\section*{Surviving siloxane fraction at a receding silica surface}

\section{Result and conventions}

A thermal oxide film is polished in a KOH-stabilised silica slurry. Its surface recedes into the film at a constant speed $V$. Water enters the oxide from the slurry and hydrolyses siloxane bonds, so each layer of oxide loses some of its bonds before the surface reaches it. This page derives the fraction of bonds still intact at the moment the layer is exposed:
\begin{equation}
S(0)=e^{-\Lambda},\qquad \Lambda=\frac{k\,C_s D}{V^{2}} .
\label{eq:result}
\end{equation}

The symbols have the following meaning.
\begin{itemize}
\item $x\ge 0$ is the depth below the present surface. The frame moves with the surface, so $x=0$ is the surface at every time.
\item $C(x)$ is the number of water molecules per volume of oxide. Its value just inside the surface is $C_s$.
\item $D$ is the diffusion coefficient of water in the oxide.
\item $S(x)$ is the fraction of the original siloxane bonds that are intact at depth $x$. Deep in the film $S=1$.
\item $k$ is the rate constant of hydrolysis, with the dimension of volume per time.
\end{itemize}

For a given piece of oxide the rate law is
\begin{equation}
\frac{dS}{dt}=-k\,C\,S .
\label{eq:rate}
\end{equation}
The time derivative follows the material, and $C$ is taken at the depth where the material is at that time. The hydroxide level is taken as constant throughout the hydrated zone, so its effect on the rate is contained in the constant $k$.

The water profile is steady in the moving frame, hydrolysis removes so little water that the profile is unaffected, and broken bonds do not recondense. The film is treated as infinitely deep, with $C\to 0$ for $x\to\infty$. Section~\ref{sec:assume} derives a condition on the parameters that is sufficient for neglecting this water consumption.

The exponent is a pure number: $kC_s$ is a rate, and $D/V^2$ is a time. The length $D/V$ will turn out to be the depth over which water penetrates ahead of the moving surface, and $D/V^2$ is the time the surface takes to cross that depth.

\section{First derivation: follow one layer to the surface}

The plan is to find the water profile, translate it into the water concentration that one layer meets as time passes, and integrate the rate law along that history.

\subsection{Water profile}

The oxide is at rest relative to the wafer. Seen from the receding surface, it moves towards $x=0$ with velocity $-V$ and carries its dissolved water along. The water flux, counted positive into the film, is therefore the sum of a diffusive and a carried part:
\begin{equation}
J=-D\frac{dC}{dx}-V C .
\label{eq:flux}
\end{equation}
In the steady state, with no water consumed, $J$ has the same value at every depth. Setting $dJ/dx=0$ gives
\begin{equation}
D\frac{d^{2}C}{dx^{2}}+V\frac{dC}{dx}=0 .
\end{equation}
The trial function $e^{\lambda x}$ requires $D\lambda^2+V\lambda=0$, so $\lambda=0$ or $\lambda=-V/D$. The general solution is
\begin{equation}
C(x)=A+B\,e^{-Vx/D} .
\end{equation}
Since $C$ vanishes at great depth, $A=0$. The surface value then gives $B=C_s$, and
\begin{equation}
C(x)=C_s\,e^{-Vx/D} .
\label{eq:profile}
\end{equation}
Substitution into (\ref{eq:flux}) gives $J=0$: inward diffusion balances the water that the oxide carries back to the surface.

\subsection{Exposure of one layer}

Choose a layer and let $\tau$ be the time that remains until the surface reaches it. Its depth is $x=V\tau$. From (\ref{eq:profile}), the water concentration in the layer is
\begin{equation}
C=C_s\,e^{-V^{2}\tau/D} .
\end{equation}
As time advances, $\tau$ decreases, so $d\tau=-dt$. The rate law (\ref{eq:rate}) becomes
\begin{equation}
\frac{d\ln S}{d\tau}=k\,C_s\,e^{-V^{2}\tau/D} .
\end{equation}
The sign is positive because a layer with more time left has suffered less hydrolysis. Integrate from $\tau=0$, where the layer is exposed, to $\tau=\infty$, where it is still untouched and $\ln S=0$:
\begin{equation}
0-\ln S(0)=k\,C_s\int_{0}^{\infty}e^{-V^{2}\tau/D}\,d\tau=\frac{k\,C_s D}{V^{2}} .
\end{equation}
This is (\ref{eq:result}).

The two powers of $V$ have separate origins. A faster surface leaves a thinner hydrated zone, of depth $D/V$, and it also crosses a zone of given depth in a shorter time. Each effect contributes one factor $1/V$.

\subsection{Bonds below the surface}

Starting the same integral at $\tau=x/V$ gives the intact fraction at any depth:
\begin{equation}
S(x)=\exp\!\left(-\Lambda\,e^{-Vx/D}\right) .
\label{eq:depth}
\end{equation}
The part of the exponent collected while the layer was deeper than $x$ is $\Lambda e^{-Vx/D}$. Half of $\Lambda$ is therefore collected in the last stretch of length $(D/V)\ln 2$ before exposure.

\section{Second derivation: count marks and molecules}

This route does not use the profile (\ref{eq:profile}) or integrate along a layer's history. It treats hydrolysis as random events on bond sites and water as randomly moving molecules. Two balances then give the answer: one for events, one for molecules.

\subsection{From bond survival to a count of marks}

Give each original siloxane bond a site that moves with the oxide. Let every site receive random marks, independently of earlier marks, with probability $kC\,dt$ in a short time $dt$. The first mark breaks the bond. Later marks have no physical effect and serve the count alone.

A bond is intact exactly when its site has no marks. An intact bond breaks with probability $kC\,dt$ in the time $dt$, which reproduces the rate law (\ref{eq:rate}).

The number of marks collected by a site follows a Poisson distribution, because marks come independently with a prescribed rate. This holds even though the rate changes as the site approaches the surface. If the mean number at exposure is $m$, the probability of no marks is
\begin{equation}
S(0)=e^{-m} .
\label{eq:poisson}
\end{equation}

The mean $m$ follows from a balance. Let $N$ be the number of original siloxane bonds per volume of oxide, and let
\begin{equation}
M=\int_{0}^{\infty}C\,dx
\end{equation}
be the number of water molecules in the film per area of surface. Per area and time, new marks are made at the rate
\begin{equation}
\int_{0}^{\infty}N\,k\,C\,dx=N k M .
\end{equation}
The receding surface removes $NV$ sites per area and time, and these carry $m$ marks each on average. Sites arriving from great depth carry none. In the steady state the stock of marks in the film is constant, so
\begin{equation}
N k M=N V m,\qquad\mbox{hence}\qquad m=\frac{kM}{V} .
\label{eq:marks}
\end{equation}
What remains is the water stock $M$.

\subsection{Water stock from residence times}

In the moving frame a water molecule performs a random walk with diffusion coefficient $D$ and a mean drift $V$ towards the surface. To count the molecules, add a fictitious layer of thickness $\ell$ outside the film surface. Use the coordinate $y=x+\ell$, so that the outer plane of this layer is at $y=0$ and the film surface is at $y=\ell$. The layer has the same $D$ and the same drift as the film.

Molecules are released at $y=\ell$ at a rate $q$ per area, and each is removed when it first reaches $y=0$. The concentration is proportional to $q$, so $q$ can be chosen to make the concentration at the film surface equal to $C_s$.

The film then contains the same water as in the polishing problem. To see this, let $w$ be the difference between two steady film profiles with the same surface value. It has a uniform flux, so $w=a+b\,e^{-Vx/D}$ with constants $a$ and $b$. Decay at depth gives $a=0$, and $w(0)=0$ gives $b=0$. The fictitious layer is thus a counting device that leaves the film unchanged.

Let $T$ be the time between the release of a molecule and its removal. Stop the clock at $T$ or at a chosen time $t$, whichever comes first, and call this time $t'$. The random steps have zero mean, so the mean position changes through the drift alone:
\begin{equation}
\langle y(t')\rangle=\ell-V\langle t'\rangle .
\label{eq:stop}
\end{equation}
Now let $t$ grow. Molecules already removed contribute $y=0$. The contribution of the others is no larger than the mean positive part of an unrestricted walk with mean $\ell-Vt$ and standard deviation $\sqrt{2Dt}$. This tends to zero, because $Vt$ grows faster than $\sqrt{2Dt}$. Equation (\ref{eq:stop}) then gives the mean residence time
\begin{equation}
\langle T\rangle=\frac{\ell}{V} .
\label{eq:residence}
\end{equation}

In a steady state the number of molecules present equals the rate of release times the mean residence time (Little's law). The film and the fictitious layer together hold, per area,
\begin{equation}
M+M_\ell=\frac{q\,\ell}{V},
\label{eq:little}
\end{equation}
where $M_\ell$ is the part in the fictitious layer.

A second relation comes from the flow through that layer. Every released molecule finally leaves through $y=0$, so the net outward flux at each $0<y<\ell$ is $q$:
\begin{equation}
D\frac{dC}{dy}+V C=q .
\end{equation}
Integrate over the layer, with $C=0$ at the removing plane and $C=C_s$ at the film surface:
\begin{equation}
D\,C_s+V M_\ell=q\,\ell .
\label{eq:layer}
\end{equation}
Divide (\ref{eq:layer}) by $V$ and compare it with (\ref{eq:little}). Both $q\ell/V$ and $M_\ell$ drop out:
\begin{equation}
M=\frac{D\,C_s}{V} .
\label{eq:stock}
\end{equation}
The thickness of the fictitious layer has disappeared, as it must.

\subsection{Combining the balances}

Inserting (\ref{eq:stock}) into (\ref{eq:marks}) gives
\begin{equation}
m=\frac{k}{V}\,\frac{D\,C_s}{V}=\frac{k\,C_s D}{V^{2}}=\Lambda .
\end{equation}
With (\ref{eq:poisson}), the intact fraction at the surface is $e^{-\Lambda}$, in agreement with the first derivation. Here one factor $1/V$ comes from the water stock, and the other from the rate at which sites leave the film.

\section{What each route assumes}
\label{sec:assume}

\subsection{Premises shared by both routes}

\begin{itemize}
\item The surface is flat and recedes at constant $V$, and the water profile is steady in its frame.
\item The water concentration just inside the surface stays at $C_s$, and the film is infinitely deep.
\item $D$ and $k$ are constants throughout the hydrated zone.
\item All siloxane bonds follow the same rate law, and deep in the film all are intact.
\item Hydrolysis leaves the water profile unchanged, and broken bonds do not recondense.
\end{itemize}

\subsection{Premises particular to the first route}

The first route treats water and bonds as continuous fields. It solves the flux law (\ref{eq:flux}) for the whole profile and so gives the intact fraction at every depth, equation (\ref{eq:depth}).

Its method also extends to a diffusion coefficient $D(C)$ that depends on the water concentration. If the flux vanishes at great depth, it vanishes everywhere, and $VC\,dx=-D(C)\,dC$. Integrating over the film and using $\ln S(0)=-(k/V)\int_0^\infty C\,dx$ gives
\begin{equation}
\ln S(0)=-\frac{k}{V^{2}}\int_{0}^{C_s}D(C)\,dC .
\end{equation}
For constant $D$ the integral is $DC_s$, and (\ref{eq:result}) returns.

\subsection{Premises particular to the second route}

The second route assumes that water molecules walk independently of one another, with finite mean residence time, and that marks fall independently on each site at the rate $kC$ set by the mean concentration. It also assumes that the stocks of marks and molecules are steady. It obtains the total water stock and the surface value of $S$ without the shape of the film profile.

Independent walks exclude a diffusion coefficient that depends on the presence of other water molecules. The extension to $D(C)$ therefore belongs to the first route.

\subsection{A sufficient condition for neglecting water consumption}

Let each hydrolysis event consume one water molecule:
\begin{equation}
\mathrm{Si{-}O{-}Si}+\mathrm{H_2O}\longrightarrow 2\,\mathrm{Si{-}OH} .
\end{equation}
With $N$ siloxane bonds per volume of fresh oxide, the steady equations that include this loss are
\begin{equation}
\frac{dJ}{dx}=-N k C S,\qquad V\frac{dS}{dx}=k C S .
\end{equation}
Together they give $d(J+NVS)/dx=0$. At great depth $J=0$ and $S=1$, so $J=NV(1-S)$. Inserting the flux law (\ref{eq:flux}) and multiplying by $e^{Vx/D}/D$ gives
\begin{equation}
\frac{d}{dx}\!\left(C\,e^{Vx/D}\right)=-\frac{NV}{D}\,(1-S)\,e^{Vx/D} .
\label{eq:consume}
\end{equation}
The right side is never positive, so $C\le C_s e^{-Vx/D}$: consumption lowers the water concentration at each depth.

This bound limits the number of broken bonds. Since $1-S\le-\ln S$,
\begin{equation}
1-S(x)\le\frac{k}{V}\int_{x}^{\infty}C\,dx'\le\Lambda\,e^{-Vx/D} .
\end{equation}
Use this in (\ref{eq:consume}) and integrate from the surface. With
\begin{equation}
\beta=\frac{k N D}{V^{2}}=\Lambda\,\frac{N}{C_s}
\end{equation}
the result is
\begin{equation}
C(x)\ge C_s\,e^{-Vx/D}\left(1-\beta\,\frac{Vx}{D}\right) .
\end{equation}
Integrating both bounds on $C$ over the film gives limits on the exponent, and hence
\begin{equation}
e^{-\Lambda}\le S(0)\le e^{-\Lambda(1-\beta)} .
\label{eq:bounds}
\end{equation}
Neglecting water consumption thus changes the exponent by at most the fraction $\beta$ of $\Lambda$, so $\beta\ll1$ is sufficient for this neglect.

If the oxide holds less water than siloxane bonds, $C_s<N$, then $\Lambda<\beta$, and $\beta\ll1$ makes $\Lambda$ small as well. The fraction of broken bonds at the surface is at most $\Lambda$, so it is also small. Under these two conditions (\ref{eq:result}) describes a surface at which most siloxane bonds survive.

\subsection{Effect of recondensation}

Suppose that broken bonds reform at a rate $r(1-S)$ with $r\ge0$, while the water profile remains (\ref{eq:profile}). Then
\begin{equation}
\frac{d\ln S}{dt}=-kC+r\,\frac{1-S}{S}\ge-kC .
\end{equation}
Integration up to exposure gives $S(0)\ge e^{-\Lambda}$. For this water profile, the formula without recondensation is a lower limit on survival.

\section{Worked example}

Take a model oxide with assumed values $D=$ 20 nm$^2$/s, $k=$ 5 × 10⁻²⁵ cm$^3$/s, $C_s=$ 4 × 10²¹ cm$^{-3}$ and $N=$ 4 × 10²² cm$^{-3}$. The table gives its behaviour at three removal speeds. The last two columns are the limits on the broken fraction $1-S(0)$ from (\ref{eq:bounds}). The upper limit is the value predicted by (\ref{eq:result}).

\begin{center}
\begin{tabular}{cccccc}
$V$ (nm/s) & $D/V$ (nm) & $\Lambda$ & $\beta$ & lower limit (\%) & upper limit (\%)\\
\hline
2 & 10 & 0.0100 & 0.100 & 0.896 & 0.995\\
4 & 5 & 0.00250 & 0.0250 & 0.243 & 0.250\\
8 & 2.50 & 6.25 × 10⁻⁴ & 0.00625 & 0.0621 & 0.0625
\end{tabular}
\end{center}

Each doubling of $V$ halves the penetration depth and divides both $\Lambda$ and $\beta$ by four. At 2 nm/s, half of the exponent is collected in the last 6.93 nm before exposure.

The broken fraction $1-S(0)$ at the surface is bounded by the two curves plotted against the removal speed $V$, for fixed $D=$ 20 nm$^2$/s, $k=$ 5 × 10⁻²⁵ cm$^3$/s, $C_s=$ 4 × 10²¹ cm$^{-3}$ and $N=$ 4 × 10²² cm$^{-3}$. Both limits fall as the surface recedes faster, and they draw together because $\beta$ decreases as $1/V^2$. Water consumption therefore matters most at the slow end, where the gap between the curves is widest.

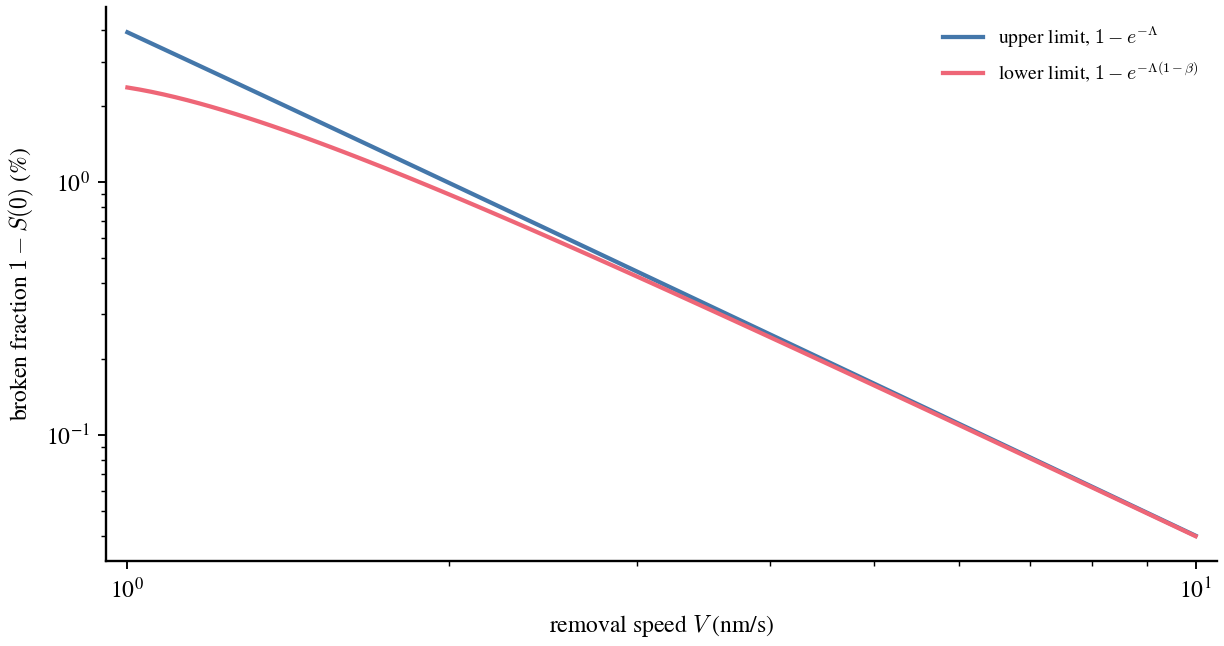

The formula can also be solved for the speed that gives a chosen broken fraction $f=1-S(0)$:
\begin{equation}
V=\sqrt{\frac{k\,C_s D}{-\ln(1-f)}} .
\end{equation}
For $f=$ 0.002 the model gives $V=$ 4.47 nm/s. At this speed $\beta=$ 0.0200, so by (\ref{eq:bounds}) water consumption changes the exponent by at most 2.00 \%.